A uniform strip with hard walls conducts $2e^2/h$ per open transverse mode, for independent, coherent electrons at zero temperature. In the continuum, counting the modes means fitting half-wavelengths across the width $W$:

$$
M_{\rm free}=\left\lfloor \frac{W}{\pi a}\sqrt{\frac{E}{t}}\right\rfloor ,\qquad t=\frac{\hbar^2}{2ma^2}.
$$

The spacing $a$ cancels, but writing it this way prepares the comparison with a square lattice of hopping $t$. Below, $W=2.8$ nm, $a=0.1$ nm and $m$ is the free-electron mass, so $t=3.81$ eV. The lattice here is a computational grid, not a crystal.

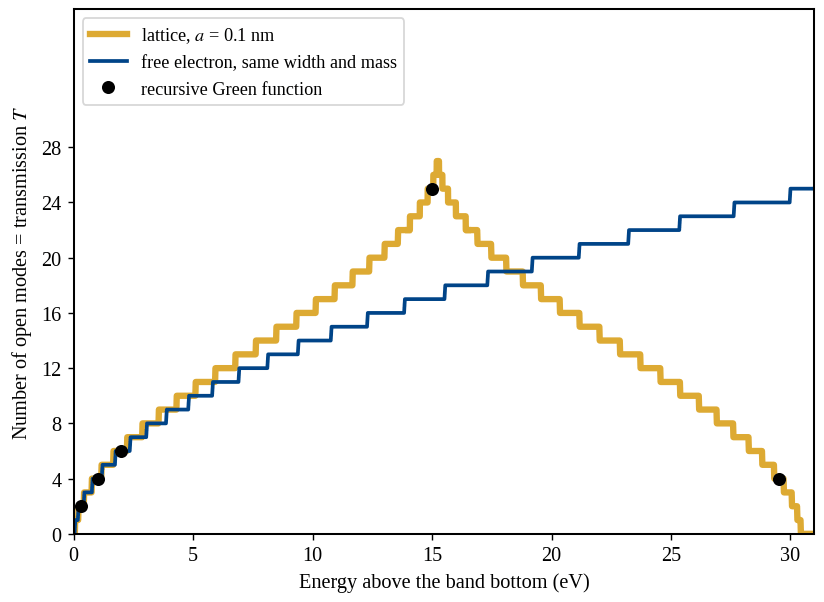

The black points, transmissions from a full Green-function calculation, lie on the yellow staircase, so counting lattice modes is enough. The question is how far up in energy the blue staircase can replace it.

Start with the two risers that lead up to 9 modes. The yellow one stands near 3.6 eV, the blue one near 3.9 eV, and the next yellow riser is near 4.3 eV. For about $0.3/0.7\approx 0.4$ of a lattice step, then, the simple formula is one mode short. Lower down, the same mismatch shrinks to a sliver.

The dispersion explains this. On the lattice, mode $n$ opens at $2t(1-\cos\theta_n)$, with $\theta_n=n\pi a/W$, whereas the continuum threshold is $t\theta_n^2$. The cosine flattens the parabola, so lattice modes open early. Inverting both relations and ignoring the rounding to integers gives, up to the band centre at $4t$,

$$
\frac{M_{\rm lattice}}{M_{\rm free}}\simeq
\frac{2\arcsin\!\left(\tfrac12\sqrt{E/t}\right)}{\sqrt{E/t}}
\simeq 1+\frac{E}{24t}.
$$

At $E=t$ the first ratio is exactly $\pi/3=1.047$. The smoothed counts are then $28/3=9.33$ and $28/\pi=8.91$. Their difference, 0.42 mode, is the fraction of a step just read from the risers.

This gives the working range:

- **$E\lesssim 0.24\,t$ (0.9 eV here):** the smoothed count is good to about 1%.
- **$E\lesssim t$ (3.8 eV here):** it is good to about 5%, and in this strip the integer count is never wrong by more than one.

The percentages depend only on $E/t$; the error in whole modes also grows with the width. A strip twice as wide, on the same grid, would have a smoothed deficit of 0.84 mode at $E=t$, although the relative error would be unchanged. If the aim is to model a continuum strip, halving $a$ raises $t$ fourfold and extends each percentage range by the same factor.

Beyond this range the tread lengths show what goes wrong. Blue treads keep lengthening, because the continuum thresholds grow as $n^2$. Yellow treads are longest around $E=2t$, then shorten towards the peak, where the cosine has flattened again at the top of the transverse band. Compare the two heights at the black point at 15 eV: the gap is far larger than the roughly three modes that the correction $E/24t$ would supply. By then the expansion has failed along with the formula it was meant to repair.

Past the peak, lattice modes close at their upper band edges, and the staircases meet once more between 18 and 19 eV. Read the height of the tread they share and subtract it from 27, the total number of lattice modes. The result is the number of modes the lattice has already lost, and they are those with the *lowest* $n$. The continuum strip reaches the same total by filling modes from $n=1$ upwards. The two conductances agree there, but they are carried by different sets of transverse modes. The range of the simple formula is therefore set by $E/t$ being small, and an isolated agreement in $T$ does not extend it.